# Appendix: How fluorine utilisation responds to the conditions of a chamber clean

## A.1 Question and model

Fluorine atoms flow into a heated chamber and remove a silicon nitride deposit from part of its inner surface. Each atom is consumed by the deposit, is lost on bare wall, or leaves through the pump. The utilisation $\eta$ is the fraction consumed by the deposit. When one condition of the clean is changed, in which direction and by how much do the utilisation, the removal speed and the flow of unused fluorine respond?

The answers hold under the following premises.

1. The gas is ideal and well mixed. It has one temperature $T_g$ and one fluorine atom density $n$ throughout the volume $V$, and the atoms arriving at each surface have the Maxwellian distribution at $T_g$.
2. Atoms enter at the rate $\Phi$, counted at the chamber inlet, together with inert particles (argon and nitrogen) at the rate $Q$. There are no reactions in the gas phase.
3. An atom striking the film, of area $A_f$, is consumed with probability $e$ and otherwise returns to the gas. The film has the composition Si₃N₄, and the net reaction is taken to be $\mathrm{Si_3N_4+12\,F\rightarrow 3\,SiF_4+2\,N_2}$.
4. An atom striking the bare area $A_w$ is lost with probability $g$, two lost atoms giving one F₂ molecule. Neither F₂ nor the etch products react further. The probabilities $e$ and $g$ depend on the temperature of their surface and are independent of $n$ and $T_g$.
5. The pump removes gas of the chamber's composition at the volumetric speed $S$, measured at the pressure and temperature of the chamber.
6. The states compared are steady states, each with fixed areas.

## A.2 The utilisation

For atoms of mass $m$ the mean speed is $v=(8k_BT_g/\pi m)^{1/2}$. The number striking unit area in unit time follows from the distribution of the velocity component $v_z$ normal to the surface:

$$
j=n\int_0^\infty v_z\left(\frac{m}{2\pi k_BT_g}\right)^{1/2}\exp\left(-\frac{mv_z^2}{2k_BT_g}\right)dv_z=\frac{nv}{4}. \tag{A1}
$$

The film takes $eA_fj$ atoms per unit time, the bare wall $gA_wj$, and the pump $Sn=4(S/v)j$. The three losses are thus described by three effective areas and their sum,

$$
a_f=eA_f,\qquad a_w=gA_w,\qquad a_p=4(S/v),\qquad a=a_f+a_w+a_p ,
$$

and the atom balance is

$$
V\frac{dn}{dt}=\Phi-\frac{nv}{4}\,a . \tag{A2}
$$

The density relaxes with the time constant $\tau=(4/v)(V/a)$ to the steady state $j=\Phi/a$. Dividing the consumption $a_fj$ by the supply gives

$$
\eta=\frac{a_f}{a}=\frac{eA_f}{eA_f+gA_w+4(S/v)}. \tag{A3}
$$

The wall takes the share $w=a_w/a$ and the pump the share $x=a_p/a$, so that $\eta+w+x=1$.

Four atoms are consumed for each silicon atom removed. With $n_{\mathrm{Si}}$ silicon atoms per unit volume of film, the speed $u$ at which the film recedes and the flow $U$ of unused fluorine are

$$
u=\frac{ej}{4n_{\mathrm{Si}}}=\frac{\eta\,\Phi}{4n_{\mathrm{Si}}A_f},\qquad U=(1-\eta)\,\Phi . \tag{A4}
$$

Here $U$ counts fluorine atoms, whether they leave free or bound in F₂.

The pressure $p$ follows from the number of particles leaving. A pumped atom contributes one particle and an atom lost on the wall half a particle. An atom consumed by the film contributes $5/12$, because twelve atoms give five product molecules. Hence

$$
pS=k_BT_g\,(Q+\sigma\Phi),\qquad \sigma=x+\frac{w}{2}+\frac{5\eta}{12}. \tag{A5}
$$

## A.3 The reference state

The fluorine mass is 19 amu, and gas, film and wall start at $T_0=$ 400 K. The parameters in the table are assumed values of a model chamber and a model film, and all numerical results below belong to this model.

| Assumed parameter | Value |
|---|---|
| Film area $A_f$ | 0.5 m² |
| Bare area $A_w$ | 1.0 m² |
| Consumption probability $e$ at $T_0$ | 0.0005 |
| Wall loss probability $g$ at $T_0$ | 0.0001 |
| Pumping speed $S$ | 0.05 m³/s |
| Volume $V$ | 0.05 m³ |
| Atom supply $\Phi$ | 2.0 × 10²⁰ s⁻¹ |
| Inert flow $Q$ | 4.0 × 10²⁰ s⁻¹ |
| Silicon density $n_{\mathrm{Si}}$ of the film | 4.0 × 10²⁸ m⁻³ |
| Film thickness $d$ | 500 nm |

The mean speed is 668 m/s. The effective areas $a_f$, $a_w$ and $a_p$ are 2.50 cm², 1 cm² and 3.00 cm². They give the shares $\eta=$ 0.385, $w=$ 0.154 and $x=$ 0.461: the pump takes the largest share and the wall the smallest.

The pressure is 59.6 Pa and the atom density 1.84 × 10²¹ m⁻³. The film recedes at 0.962 nm/s and clears in $d/u=$ 520 s, while the density relaxes in $\tau=$ 0.461 s. Unused fluorine leaves at 1.23 × 10²⁰ atoms per second.

## A.4 Rules of response

Logarithmic differentiation of (A3) gives

$$
d\ln\eta=(1-\eta)\,d\ln a_f-w\,d\ln a_w-x\,d\ln a_p . \tag{A6}
$$

The shares are therefore also the sensitivities. A competing loss lowers $\eta$ in proportion to the share it already takes. A more reactive film raises $\eta$ in proportion to the share it has yet to win.

Let a change multiply the three effective areas by $\lambda_f$, $\lambda_w$ and $\lambda_p$. Primes mark the new state, and unprimed shares refer to the reference state. Integrating (A6) with the shares frozen gives an estimate of the ratio $\rho=\eta'/\eta$:

$$
\rho_{\mathrm{est}}=\lambda_f^{\,1-\eta}\,\lambda_w^{-w}\,\lambda_p^{-x}. \tag{A7}
$$

Inserting the new areas in (A3) gives the ratio itself:

$$
\rho=\frac{\lambda_f}{\eta\lambda_f+w\lambda_w+x\lambda_p}. \tag{A8}
$$

The denominator of (A8) is a weighted arithmetic mean of the three factors. Replacing it by the geometric mean with the same weights produces (A7). By the inequality of arithmetic and geometric means, $\rho\le\rho_{\mathrm{est}}$, with equality when the three factors are equal. The estimate is thus an upper bound: it overstates a gain and understates a loss.

How far can a change in a single effective area move the utilisation? The plot shows $\rho$ from (A8) when one area is multiplied by $\lambda$ and the other two keep their reference values: the pump, with the share $x=$ 0.461, moves $\rho$ more than the wall, with $w=$ 0.154. The curve for the film touches its estimate (A7) at $\lambda=1$ and lies below it elsewhere, bending towards the ceiling $1/\eta=$ 2.60 while the estimate rises past it.

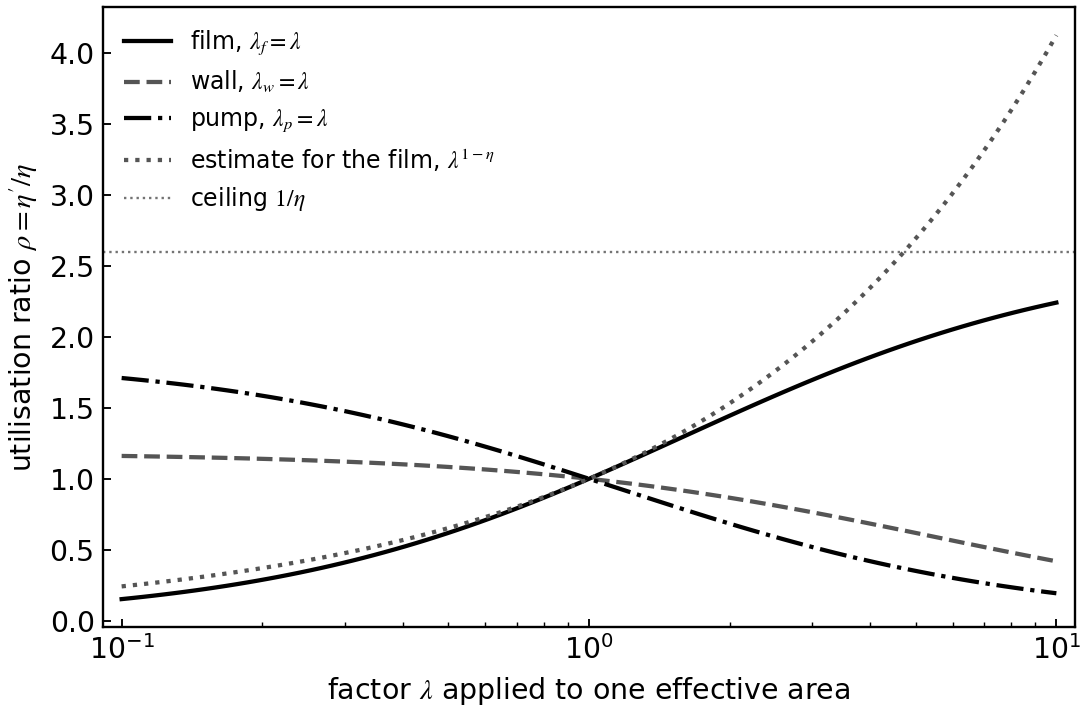

## A.5 Changes at fixed pumping speed

Each change starts from the reference state. In this section $S$ is a set quantity, and the pressure follows from (A5).

### Change 1: the atom supply is doubled

*Reasoning.* All three losses are proportional to $n$. A doubled supply is balanced by a doubled density, and the atoms divide among the losses as before. The utilisation should stay the same while $u$ and $U$ double.

*Calculation.* No effective area contains $\Phi$, so $\rho=1$. The film recedes at 1.92 nm/s and the pressure rises to 75.0 Pa. The inert flow is likewise absent from (A3) and (A4). At fixed $S$ it changes the pressure and leaves $\eta$, $u$ and $U$ as they were.

### Change 2: the pumping speed is halved

*Reasoning.* An atom stays longer and strikes the film more often, so $\eta$ rises. The gain must fall short of a factor of two, because the losses at the surfaces are not throttled. With $\lambda_p=1/2$, the estimate is $2^x=$ 1.377.

*Calculation.* Equation (A8) gives $\rho=1/(1-x/2)=$ 1.300, so that $\eta'=$ 0.500. The removal speed rises by the same factor, and the pressure becomes 115 Pa. Further throttling meets a ceiling. As $S\to0$, (A3) tends to $a_f/(a_f+a_w)=$ 0.714, which is set by the competition between film and wall.

### Change 3: the wall loss probability is quadrupled

*Reasoning.* The wall takes atoms that would otherwise have reached the film or the pump, so $\eta$ falls. The initial sensitivity is weak because $w$ is the smallest share, and the estimate is $4^{-w}=$ 0.808. The wall's share grows during the change, so the true loss should be larger.

*Calculation.* With $a_w$ quadrupled, (A8) gives $\rho=1/(1+3w)=$ 0.684. The wall's share rises to 0.421. The flow of free atoms into the pump falls by the same factor $\rho$ as the removal speed, since both are proportional to $j$. The total unused fluorine nevertheless rises by the factor 1.198, because the added F₂ outweighs the missing free atoms.

### Change 4: the film is heated

The film temperature $T_f$ is raised to $T_1=$ 450 K while gas and wall stay at $T_0$. Take $e\propto\exp(-E_f/k_BT_f)$ with an assumed activation energy $E_f=$ 0.2 eV. Then

$$
\lambda_f=\exp\left[\frac{E_f}{k_B}\left(\frac1{T_0}-\frac1{T_1}\right)\right], \tag{A9}
$$

which equals 1.905.

*Reasoning.* Each impact is more likely to consume the atom, so $\eta$ and $u$ rise. The faster consumption depletes the gas and lowers $j$, so they rise by less than $\lambda_f$. The estimate is $\lambda_f^{1-\eta}=$ 1.487.

*Calculation.* Equation (A8) gives $\rho=\lambda_f/[1+(\lambda_f-1)\eta]=$ 1.413, and the arrival flux falls to 0.742 of its former value. By (A4) and (A6), the slope of an Arrhenius plot of the removal speed is

$$
-k_B\frac{d\ln u}{d(1/T_f)}=(1-\eta)\,E_f . \tag{A10}
$$

At the reference state this apparent activation energy is 0.123 eV, below the 0.2 eV of the surface reaction. Since $\eta'$ cannot exceed one, no heating of the film can raise $u$ by more than the factor $1/\eta=$ 2.60 at this supply.

### Change 5: the gas is heated

The gas is brought to $T_1$ while both surfaces stay at $T_0$.

*Reasoning.* Faster atoms strike the surfaces more often, while the pump removes the same fraction of the volume per second. The surfaces gain on the pump and $\eta$ rises. The effect is weak, because $a_p\propto T_g^{-1/2}$ makes the sensitivity $d\ln\eta/d\ln T_g$ equal to $x/2$. The estimate is $(T_1/T_0)^{x/2}=$ 1.028.

*Calculation.* With $\lambda_p=(T_0/T_1)^{1/2}=$ 0.943, (A8) gives $\rho=$ 1.027. The density $n=4j/v$ changes by the factor $\rho\lambda_p=$ 0.968. The atom density therefore falls while the removal speed rises.

### Change 6: the whole chamber is heated

Gas, film and wall now share one temperature $T$, which is raised from $T_0$ to $T_1$. Take $g\propto\exp(-E_w/k_BT)$ with an assumed $E_w=$ 0.1 eV.

*Reasoning.* The gains of changes 4 and 5 compete with a growing wall loss. Inserting the three temperature laws in (A6) gives

$$
\frac{d\ln\eta}{d\ln T}=\frac{(1-\eta)E_f-wE_w}{k_BT}+\frac{x}{2}. \tag{A11}
$$

The initial response is positive when $E_w$ lies below

$$
E_w^{*}=\frac{(1-\eta)E_f+x\,k_BT/2}{w}, \tag{A12}
$$

which is 0.851 eV at the reference state. This threshold exceeds $E_f$, because $1-\eta=w+x$ exceeds $w$: the film can lose ground to the wall and still gain more from the pump. The assumed $E_w$ is below the threshold, so $\eta$ should rise. The estimate (A7) is 1.454.

*Calculation.* Equation (A9) with $E_w$ in place of $E_f$ gives $\lambda_w=$ 1.380. With $\lambda_f$ and $\lambda_p$ from changes 4 and 5, $\rho=$ 1.380. This is less than the gain from heating the film alone. In the denominator of (A8) the wall adds $w(\lambda_w-1)=$ 0.0586, while the hotter gas takes away the smaller amount $x(1-\lambda_p)=$ 0.0264.

### Change 7: three quarters of the film area has cleared

The uncovered surface becomes bare wall, so $\lambda_f=1/4$ and $\lambda_w=1+3A_f/(4A_w)=$ 1.375.

*Reasoning.* A smaller film and a larger wall both lower $\eta$, and the estimate is 0.406. The removal speed should move the other way. On each uncovered patch the probability $e$ is replaced by the smaller $g$, so $a$ falls, $j=\Phi/a$ rises, and the remaining film recedes faster.

*Calculation.* Equation (A8) gives $\rho=$ 0.325, and (A4) gives $u'/u=4\rho=$ 1.300. The unused flow rises by the factor 1.422. When the last of the film has gone, $a=g(A_f+A_w)+a_p$. The atom density is then 1.445 times its reference value, and the whole supply leaves unused, which is $1/(1-\eta)=$ 1.626 times the reference flow $U$.

## A.6 Changes at fixed pressure

Now let a throttle adjust $S$ so that the pressure stays at its reference value. The surfaces are unchanged, so $\lambda_f=\lambda_w=1$, but $a_p$ becomes an unknown. Define

$$
\kappa=\frac{pv}{4k_BT_g},\qquad a_s=a_f+a_w,\qquad b=\frac{5a_f}{12}+\frac{a_w}{2}.
$$

The quantity $\kappa$ is the arrival flux that pure atomic fluorine would give at the pressure $p$. Equation (A5) becomes

$$
\kappa a_p=Q+\sigma\Phi,\qquad \sigma=\frac{a_p+b}{a_p+a_s}. \tag{A13}
$$

This is the quadratic $\kappa a_p^2-Ba_p-(Qa_s+b\Phi)=0$, with $B=Q+\Phi-\kappa a_s$. The product of its roots is negative, so one root is positive:

$$
a_p=\frac{B+\sqrt{B^2+4\kappa\,(Qa_s+b\Phi)}}{2\kappa}. \tag{A14}
$$

The signs of the responses can be found without this root. Substituting $\Phi=j(a_p+a_s)$ in (A13) gives $\kappa a_p=Q+j(a_p+b)$, and eliminating $a_p$ gives

$$
\Phi=j\left[a_s+\frac{Q+jb}{\kappa-j}\right],\qquad 0<j<\kappa . \tag{A15}
$$

The bracket is the total area $a$. It grows with $j$ and with $Q$, and it falls with $\kappa$. At fixed $\Phi$, a larger $Q$ or a smaller $\kappa$ therefore lowers $j$, and with it $\eta=a_fj/\Phi$. A larger $\Phi$ raises both $j$ and $a$, so it raises $u$ and lowers $\eta$.

For an estimate of size, freeze $\sigma$ at its reference value, 0.699, in (A13):

$$
\lambda_p\approx\frac{\kappa}{\kappa'}\,\frac{Q'+\sigma\Phi'}{Q+\sigma\Phi}. \tag{A16}
$$

Since $b<a_s$, $\sigma$ grows with $a_p$. For a change that raises $a_p$, (A16) therefore understates $\lambda_p$, and its use in (A7) still gives an upper bound on $\rho$.

### Change 8: the gas is heated at fixed pressure

*Reasoning.* At a given particle flow and pressure, $S$ grows in proportion to $T_g$, which outweighs the growth of $v$ as $T_g^{1/2}$. Equivalently, $\kappa\propto T_g^{-1/2}$ falls. The utilisation should fall, opposite to change 5. For heating to $T_1$, (A16) gives $\lambda_p\approx(T_1/T_0)^{1/2}$, and the estimate is 0.973.

*Calculation.* Equation (A14) gives $\lambda_p=$ 1.064 and hence $\rho=$ 0.971. The same heating of the gas raises $\eta$ by 2.7 % at fixed pumping speed and lowers it by 2.9 % at fixed pressure.

### Change 9: the inert flow is doubled at fixed pressure

*Reasoning.* The throttle opens to pass the extra gas, and fluorine atoms are swept out with it. Dilution, which had no effect on $\eta$ at fixed $S$, now lowers it. Equation (A16) gives $\lambda_p\approx$ 1.741, and the estimate is 0.774.

*Calculation.* Equation (A14) gives $\lambda_p=$ 1.770 and $\rho=$ 0.738. The removal speed falls by the same factor, and the clearing time grows to 704 s.

### Change 10: the atom supply is doubled at fixed pressure

*Reasoning.* The added atoms are themselves gas that the pump has to pass, so the throttle opens and $\eta$ falls. By (A15) the removal speed still rises, but by less than the factor of two found in change 1. Equation (A16) gives $\lambda_p\approx$ 1.259, and the estimate of $\rho$ is 0.899.

*Calculation.* Equation (A14) gives $\lambda_p=$ 1.285 and $\rho=$ 0.884, so that $u'/u=2\rho=$ 1.768. The unused flow more than doubles, growing by the factor 2.145. Because $j<\kappa$, no increase of supply at this pressure and these temperatures can raise $u$ by more than $\kappa/j=$ 5.85, the reciprocal of the reference mole fraction of atomic fluorine.

## A.7 Comparison of the responses

All entries are ratios to the reference state. The last two columns follow from (A4).

| Change | $\rho_{\mathrm{est}}$ | $\rho$ | $u'/u$ | $U'/U$ |
|---|---|---|---|---|
| 1. Supply doubled, fixed $S$ | 1 | 1 | 2 | 2 |
| 2. $S$ halved | 1.377 | 1.300 | 1.300 | 0.812 |
| 3. $g$ quadrupled | 0.808 | 0.684 | 0.684 | 1.198 |
| 4. Film heated | 1.487 | 1.413 | 1.413 | 0.742 |
| 5. Gas heated, fixed $S$ | 1.028 | 1.027 | 1.027 | 0.983 |
| 6. Whole chamber heated | 1.454 | 1.380 | 1.380 | 0.762 |
| 7. Film area reduced to a quarter | 0.406 | 0.325 | 1.300 | 1.422 |
| 8. Gas heated, fixed $p$ | 0.973 | 0.971 | 0.971 | 1.018 |
| 9. Inert flow doubled, fixed $p$ | 0.774 | 0.738 | 0.738 | 1.164 |
| 10. Supply doubled, fixed $p$ | 0.899 | 0.884 | 1.768 | 2.145 |

The flow $U$ is the rate at which unused fluorine reaches the exhaust treatment. The amount that reaches it while a uniform film is removed is $U$ times the clearing time:

$$
U\,\frac{d}{u}=4n_{\mathrm{Si}}A_fd\;Y,\qquad Y=\frac{1-\eta}{\eta}=\frac{gA_w+4(S/v)}{eA_f}. \tag{A17}
$$

The prefactor is fixed by the deposit, and $Y$ is the number of unused atoms per atom consumed, 1.60 in the reference state. Doubling the supply at fixed $S$ halves the clearing time and leaves $Y$ unchanged. Doubling it at fixed pressure shortens the clean but multiplies $Y$ by 1.214. Doubling the inert flow at fixed pressure lengthens the clean and multiplies $Y$ by 1.578. Halving the pumping speed and heating the film each shorten the clean and also reduce the unused amount, multiplying $Y$ by 0.625 and 0.525 respectively.